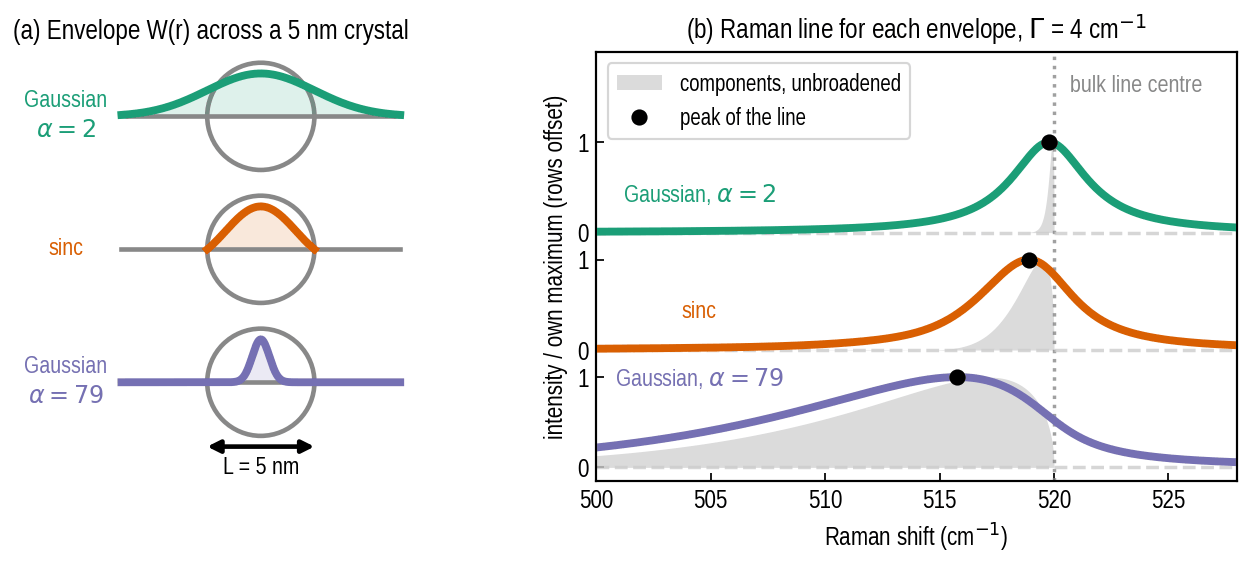

**Examiner:** This is a model of a silicon-like nanocrystal with a single isotropic optic branch. Start with panel (a). What changes from row to row?

**Student:** Only the envelope $W(r)$, which multiplies the amplitude of the zone-centre phonon. The crystal is the same each time.

**Examiner:** And what does an envelope do to the phonon?

**Student:** It mixes in wave vectors $q$ away from zero. The narrower $W$ is, the wider the spread in $q$.

**Examiner:** The model lets each $q$ scatter independently. That is an assumption, since a true normal mode of the crystal has one frequency. Now the grey areas in (b). Why do they all end at the dotted line, while the coloured curves carry on past it?

**Student:** The branch has its maximum at $q=0$, so no component lies above the bulk frequency. The intensity to the right is only the Lorentzian width, 4 cm⁻¹, given to every component.

**Examiner:** Then what does the black dot in the bottom row tell you?

**Student:** Where the components are densest. Broadening is symmetric, so it leaves the maximum in place.

**Examiner:** Find the top of the grey area in that row.

**Student:** It's to the right of the dot, near 517 cm⁻¹. So the maximum has moved. The grey drops sharply on its right and slowly on its left. A Lorentzian centred a little lower loses some of the edge but gathers more of the tail.

**Examiner:** Put limits on that movement. Near its top the branch is $\omega \approx \omega_0 - Dq^2$, where $\omega_0$ is the bulk frequency and $D = 0.906$ nm² cm⁻¹. For $W = e^{-\alpha r^2/L^2}$, the grey area peaks at $q^2 = \alpha/L^2$, and the mean of $q^2$ is three times that.

**Student:** With $\alpha = 79$ and $L = 5$ nm, the grey top lies $0.906 \times 79/25 \approx 2.9$ cm⁻¹ below the bulk line, as drawn. The mean lies about 8.6 below. A very narrow Lorentzian would put the dot at the first value, a very broad one at the second. Here it sits between them, nearer the first.

**Examiner:** So if I double the linewidth and leave the crystal alone?

**Student:** The dot moves further left. Part of what we call the confinement shift depends on the phonon's lifetime.

**Examiner:** Good. What does the orange row add?

**Student:** Its envelope reaches zero exactly at the surface, with a single smooth arch. The mean of $q^2$ measures how steep $W$ is, so I'd expect this to be the cheapest way to meet a wall.

**Examiner:** It is: among continuous spherical envelopes that vanish at the surface, it has the smallest mean, $4\pi^2/L^2$. Compare the purple one.

**Student:** Its mean is $3 \times 79/39.5 = 6$ times as large. In (a), purple has died out well inside the circle. The wall doesn't ask for that; the choice of $\alpha$ does.

**Examiner:** Last question. I hand you the purple spectrum without panel (a), and a colleague insists on $\alpha = 2$. What diameter will she report?

**Student:** The Gaussians keep their tails outside the crystal, so the circle never enters the calculation. Only $W$ does. I need to shrink the teal envelope until it becomes the purple one, and her circle shrinks with it. Comparing their widths at half height in (a) and dividing 5 nm by the ratio, I get about 0.8 nm.

**Examiner:** Silicon's lattice constant is 0.543 nm.

**Student:** Then her crystal is about one and a half unit cells across, where a smooth envelope hardly means anything. But her fit would be as good as mine, point for point. For a Gaussian, the spectrum contains only $L^2/\alpha$. It gives the width of the envelope, and the diameter follows only once someone has fixed $\alpha$.

**Examiner:** How would you fix it?

**Student:** With crystals whose diameters are known from electron microscopy, at several sizes. I'd correct for heating and stress first, because they shift the line too, and their dependence on size is different.